\section*{The exchange operator of two spins: a wrong sign and its repair}

The exchange operator $P$ of two spins of equal size $s$ is defined on product states by
\begin{equation}
P\,|m_1,m_2\rangle=|m_2,m_1\rangle .
\label{eq:def}
\end{equation}
It acts on the spin labels alone, with no additional sign for particle statistics, and it satisfies $P^2=1$. We want $P$ as a polynomial in $x=\mathbf S_1\cdot\mathbf S_2$, with spins measured in units of $\hbar$. \textbf{The first attempt below is wrong.} At each question, write down your answer before reading on.

The example is a model of a Cr$^{3+}$ pair in aluminium oxide, taken as a ruby crystal or a gate-oxide film. Each ion is assumed to carry a spin $s=3/2$ and no other degree of freedom, so the pair has 16 states.

By the addition rule for angular momenta, the total spin $\mathbf S=\mathbf S_1+\mathbf S_2$ has one multiplet of $2S+1$ states $|S,M\rangle$ for each $S=0,1,\dots,2s$. Squaring $\mathbf S$ shows that on this multiplet $x$ has the value
\begin{equation}
x_S=\tfrac12 S(S+1)-s(s+1).
\label{eq:xs}
\end{equation}
For $s=3/2$ the values $x_0,\dots,x_3$ are $-15/4$, $-11/4$, $-3/4$ and $9/4$.

\subsection*{The wrong attempt}

\textbf{Line 1.} The total spin is symmetric in the two spins, so $P$ commutes with its components. Each $S$ occurs once, so by Schur's lemma $P$ acts on each multiplet as a number $\eta_S$, and $P^2=1$ gives $\eta_S=\pm1$. With $\Pi_S$ the projector on total spin $S$,
\begin{equation}
P=\sum_{S=0}^{2s}\eta_S\,\Pi_S .
\label{eq:spectral}
\end{equation}

\textbf{Line 2.} The attempt takes the singlet to be symmetric because it is rotationally invariant, and lets the signs alternate from there: $\eta_S=(-1)^S$. Call the resulting operator $Q$.

\textbf{Line 3.} For $s=3/2$, $Q$ is then the cubic in $x$ with the values $+1,-1,+1,-1$ at $x_0,\dots,x_3$. The divided differences of Newton's interpolation formula are $1$, $-2$, $1$ and $-2/9$, so
\begin{equation}
\begin{aligned}
Q={}&1-2\left(x+\tfrac{15}{4}\right)+\left(x+\tfrac{15}{4}\right)\left(x+\tfrac{11}{4}\right)\\
&-\tfrac29\left(x+\tfrac{15}{4}\right)\left(x+\tfrac{11}{4}\right)\left(x+\tfrac34\right).
\end{aligned}
\end{equation}
Multiplying out gives the attempt's answer,
\begin{equation}
Q=-\tfrac29x^3-\tfrac{11}{18}x^2+\tfrac98x+\tfrac{67}{32}
\qquad\text{(wrong as an exchange operator).}
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

\textbf{Predict.} Would checking $Q^2=1$ expose the mistake? On which state do you know the action of $P$ without any calculation?

\medskip
Every choice of signs in Eq.~\eqref{eq:spectral} squares to $1$, so $Q$ passes that check. Take instead $|\tfrac32,\tfrac32\rangle$, with both spins up. Exchanging two equal labels leaves this state unchanged. It has $M=3$, hence $S=3$ and $x=9/4$, and Eq.~\eqref{eq:wrong} gives
\begin{equation}
Q\,|\tfrac32,\tfrac32\rangle=-|\tfrac32,\tfrac32\rangle ,
\end{equation}
in contradiction with Eq.~\eqref{eq:def}.

The trace shows the same fault. In the product basis each of the $2s+1$ states $|m,m\rangle$ contributes $1$ to the trace of $P$, and the other states contribute $0$. Thus
\begin{equation}
\operatorname{Tr}P=4,\qquad\text{whereas}\qquad \operatorname{Tr}Q=1-3+5-7=-4 .
\end{equation}

\subsection*{The faulty line}

\textbf{Predict.} Which of the three lines fails, and at which end of the ladder of $S$ values is the sign known?

\medskip
Line 1 follows from the definition, and Line 3 correctly interpolates the values it was given. The fault is in Line 2. Rotational invariance does not imply that the singlet is symmetric under exchange. The known sign is at the top of the ladder: the product state $|s,s\rangle$ is symmetric and has $S=2s$, so $\eta_{2s}=+1$.

\subsection*{The mended derivation}

Expand the highest state of a multiplet in product states:
\begin{equation}
|S,M=S\rangle=\sum_{m=S-s}^{s}c_m\,|m,S-m\rangle .
\end{equation}
For both spins use the Condon--Shortley convention, in which the raising operator takes $|m\rangle$ to $a_m|m+1\rangle$, with $a_m=\sqrt{s(s+1)-m(m+1)}$. The total raising operator annihilates the highest state. Setting the resulting coefficient of $|m+1,S-m\rangle$ to zero gives
\begin{equation}
c_m\,a_m+c_{m+1}\,a_{S-m-1}=0,\qquad m=S-s,\dots,s-1 .
\label{eq:rec}
\end{equation}

\textbf{Predict.} How many sign changes lie between the first coefficient and the last?

\medskip
Both factors $a$ in Eq.~\eqref{eq:rec} are positive in this range. The coefficients are therefore nonzero, can be chosen real, and change sign at each of the $2s-S$ steps from $m=S-s$ to $m=s$. Exchange reverses their order, so $\eta_S=c_{S-s}/c_s$. This ratio has the sign $(-1)^{2s-S}$, and Line 1 fixes its modulus at $1$. Hence
\begin{equation}
\eta_S=(-1)^{2s-S}.
\label{eq:sign}
\end{equation}
The $x_S$ are distinct, so $\Pi_S$ is the Lagrange polynomial that equals $1$ at $x_S$ and $0$ at the other eigenvalues. This yields Schr\"odinger's exchange operator for any two equal spins $s$:
\begin{equation}
P=\sum_{S=0}^{2s}(-1)^{2s-S}\prod_{\substack{S'=0\\ S'\ne S}}^{2s}\frac{x-x_{S'}}{x_S-x_{S'}} .
\label{eq:P}
\end{equation}
In the term labelled $S$, the number of negative denominators is $2s-S$. Every term thus contributes positively to the coefficient of $x^{2s}$, and the degree is $2s$.

For $s=3/2$ the signs are $-1,+1,-1,+1$, and
\begin{equation}
P=\tfrac29x^3+\tfrac{11}{18}x^2-\tfrac98x-\tfrac{67}{32}.
\label{eq:right}
\end{equation}
This polynomial equals $1$ at $x=9/4$ and has trace $-1+3-5+7=4$, so both symptoms are gone.

\textbf{Predict.} Would a trial with $s=1$ have caught the slip? Would one with $s=1/2$?

\medskip
Since $S$ is an integer, Eq.~\eqref{eq:sign} gives $Q=(-1)^{2s}P$. The slip reverses the whole operator for half-integer $s$ and has no effect for integer $s$. For $s=1/2$ it would have produced the negative of $P=2x+\tfrac12$. For $s=1$ both rules assign $+1,-1,+1$ to $x=-2,-1,1$, which gives
\begin{equation}
P=x^2+x-1 .
\end{equation}
Two spins $1$ with equal bilinear and biquadratic coupling $K$ therefore have the Hamiltonian $K(x+x^2)=K(P+1)$. By Eq.~\eqref{eq:def}, $P$ commutes with $U\otimes U$ for every $3\times3$ unitary matrix $U$, so this Hamiltonian is SU(3) symmetric.

\subsection*{The size of the error for the pair}

Give the two spins $3/2$ the Hamiltonian $H=Jx$, with an assumed antiferromagnetic coupling $J=1$ meV, in zero field and in thermal equilibrium at temperature $T$. The numbers below belong to this model. We ask for the probability $w$ of finding the pair in an exchange-symmetric spin state, which is the mean of the projector $(1+P)/2$.

\textbf{Predict.} What does $(1+Q)/2$ measure instead?

\medskip
It equals $(1-P)/2$. It selects the 6 antisymmetric states with $S=0,2$ in place of the 10 symmetric states with $S=1,3$. By Eq.~\eqref{eq:xs} the multiplets lie at $0$, $J$, $3J$ and $6J$ above the ground state. With $y=\exp(-J/k_BT)$, their Boltzmann weights give
\begin{equation}
w=\frac{3y+7y^6}{Z},\qquad
w_{\rm wrong}=\frac{1+5y^3}{Z}=1-w,
\end{equation}
where $Z=1+3y+5y^3+7y^6$.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $w$ & $w_{\rm wrong}$ & $w_{\rm wrong}-w$\\
\hline
4 & 0.141 & 0.859 & $0.717$\\
10 & 0.451 & 0.549 & $0.099$\\
300 & 0.607 & 0.393 & $-0.215$
\end{tabular}
\end{center}

At 4 K the wrong probability is too large by a factor of 6.07. As $T\to0$ the pair settles into the antisymmetric singlet, so $w\to0$ while $w_{\rm wrong}\to1$. As $T\to\infty$, $w\to5/8$ while $w_{\rm wrong}\to3/8$.

\textbf{Predict.} Could a comparison at a single temperature miss the slip?

\medskip
The error is
\begin{equation}
w_{\rm wrong}-w=\frac{1-3y+5y^3-7y^6}{Z}.
\end{equation}
Its numerator goes from $1$ at $y=0$ to $-4$ at $y=1$, and it vanishes at $y=0.529$, that is, at $T=18.2$ K. There both formulas give $1/2$, although $Q=-P$ on every state of the pair.

The temperature $T$ runs along the logarithmic axis of the figure, which shows $w$ and $w_{\rm wrong}$ at fixed $J=1$ meV. The curves are mirror images about $1/2$: on warming, $w$ rises from $0$ toward $5/8$, while $w_{\rm wrong}$ falls from $1$ toward $3/8$. They cross only at $T=18.2$ K, so the wrong sign overestimates the probability below this temperature and underestimates it above.

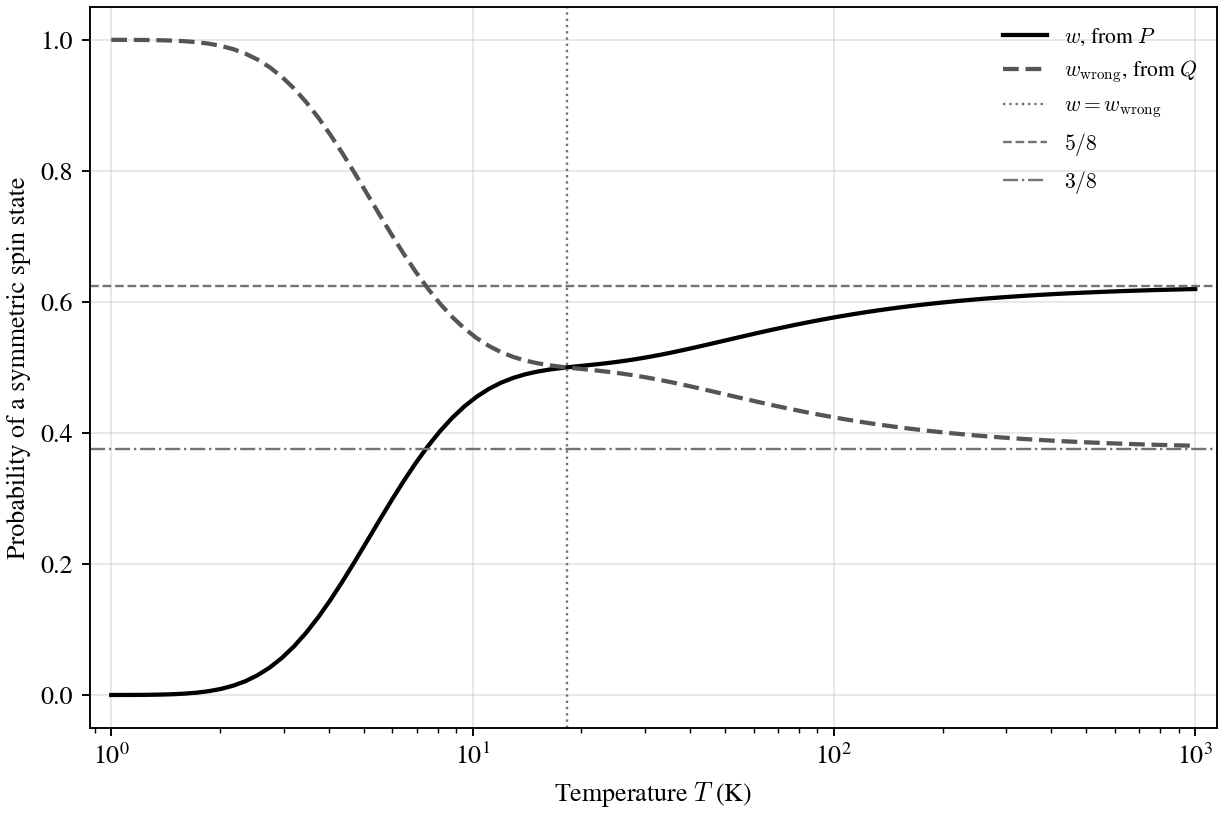

